# Two corrections or none?

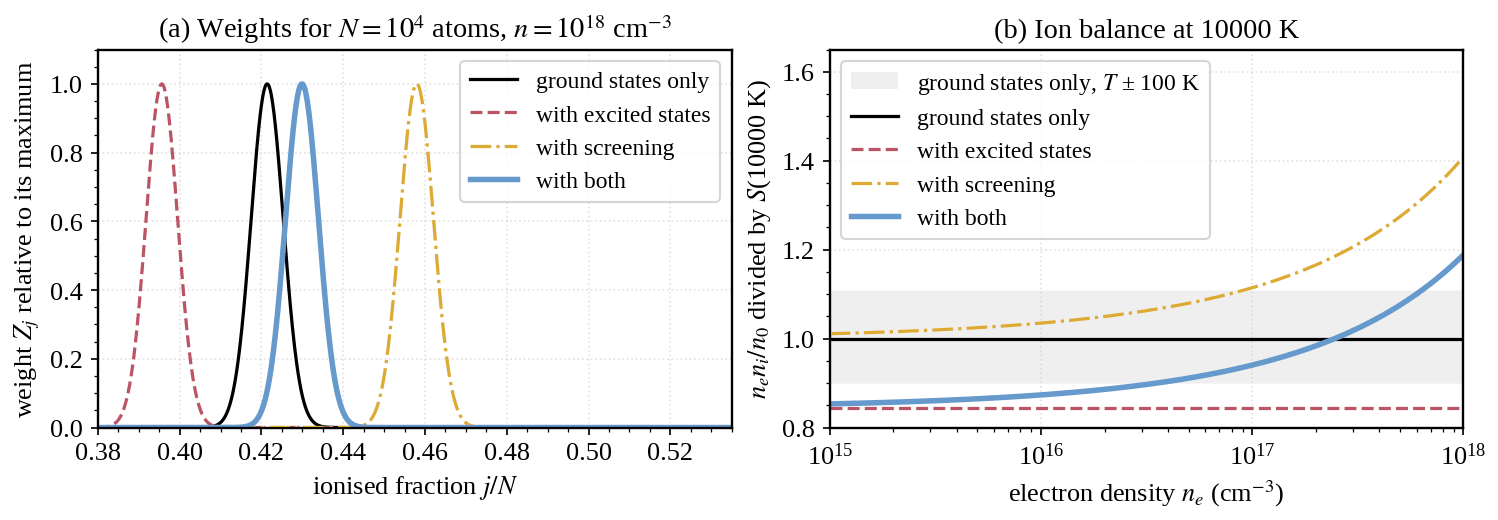

The curves are model estimates for copper vapour in thermal equilibrium. Here $n_e$, $n_i$ and $n_0$ are the densities of electrons, ions and neutral atoms, and $S$ is the value of $n_en_i/n_0$ predicted from ground states alone.

**Exercise**

In panel (b), find the density where the black and thick blue lines cross. Suppose a measurement there agrees with both. Two explanations remain:

- **A:** excited states and screening are both negligible.
- **B:** both matter, but cancel at this density.

You can prepare vapours of different $n_e$ at one common temperature, known only to be within 100 K of 10000 K. Each value of $n_en_i/n_0$ has an error of up to 5%. Plan a test that decides between A and B with as few further measurements as possible.

**Solution**

*Is one enough?* The blue line is farthest from the black at the right edge, at about 1.19. The grey band shows that the temperature uncertainty can multiply A's prediction by anything from 0.90 to 1.11. B's prediction shifts by nearly the same factor, so it can fall to

$$1.19\times0.90\approx1.07,$$

which is inside the band. One measurement may not decide, even before its own 5% error is counted.

*Use two.* Measure at both ends of the density axis and divide the right-hand result by the left-hand one. The shared temperature factor almost cancels:

$$R_A=1,\qquad R_B\approx\frac{1.19}{0.85}=1.40.$$

In the worst case, the 5% errors act in opposite directions:

$$R_A\le\frac{1.05}{0.95}\approx1.11,\qquad R_B\ge1.40\times\frac{0.95}{1.05}\approx1.27.$$

The ranges don't overlap. A result near 1 supports A; one near 1.4 supports B. The exact 1.4 is uncertain, because this screening formula is only a rough estimate at the highest densities.

*What produces the signal?* The red line is flat, so the excited-state factor cancels in $R$. The rise comes from screening, which strengthens as charges crowd together. The test exposes B's hidden cancellation by detecting just one of its two partners.